Sweep done: P86 gradient correction to the correlation energy, spin-unpolarized, evaluated at four fixed densities with the relative gradient $g=|\nabla n|/n$ as a free variable. In (a) the summits march down and to the left as $r_s$ grows. In (b) every point sits on one curve. So do a summit's position and its height carry the same information?

The functional has the form

$$H\propto C\,r_s\,g^2e^{-\Phi},\qquad \Phi\propto \frac{g\sqrt{r_s}}{C},$$

where $C(r_s)$ is the second-order gradient coefficient. Eliminating $g$ leaves $H\propto C^3\,\Phi^2e^{-\Phi}$. Every summit is at $\Phi=2$, hence

$$g_{\rm peak}\propto \frac{C}{\sqrt{r_s}},\qquad H_{\rm max}\propto C^3.$$

The horizontal positions alone should therefore predict the vertical drop.

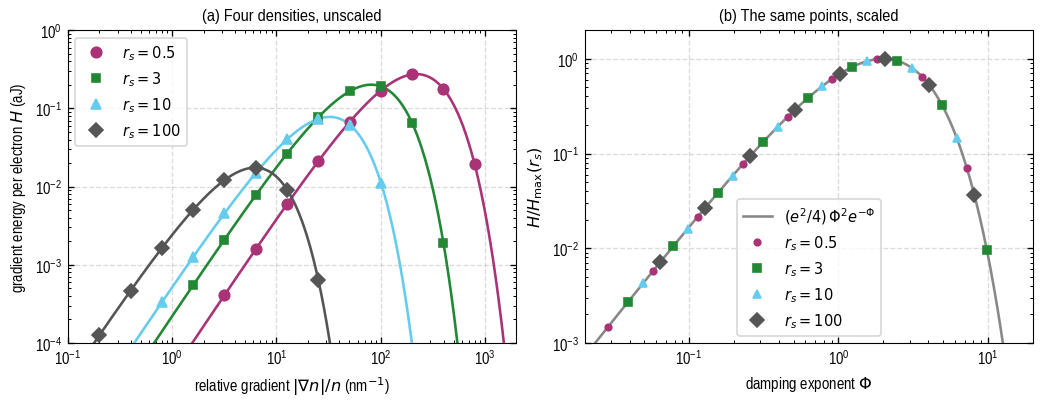

Test on green and grey in (a). The summits are near 80 and 6.2 nm⁻¹, a ratio of 12.9. The density factor $\sqrt{100/3}=5.77$ accounts for part of it. The remainder, $12.9/5.77\approx2.24$, must be the ratio of the $C$ values, and its cube is about 11. Now read the two summit heights off the left axis and divide: they agree with that as closely as I can read them. No value of $C$ was needed.

The collapse itself is algebra, a property of this functional's model cutoff and no evidence about the real electron gas. Its use is prediction.

New case: $r_s=400$. From light blue to grey the summit drops more than fourfold, so another steep drop might be expected. But $C$ is almost exhausted: 0.001697 at $r_s=100$, against a zero-density limit of 0.001667. The height can lose only

$$1-\left(\frac{0.001667}{0.001697}\right)^3\approx5\,\%,$$

while $\sqrt{r_s}$ doubles. To sketch the fifth curve in (a), take the grey one and slide it left by a factor of two, almost level. From here on, dilution moves the summit without lowering it much.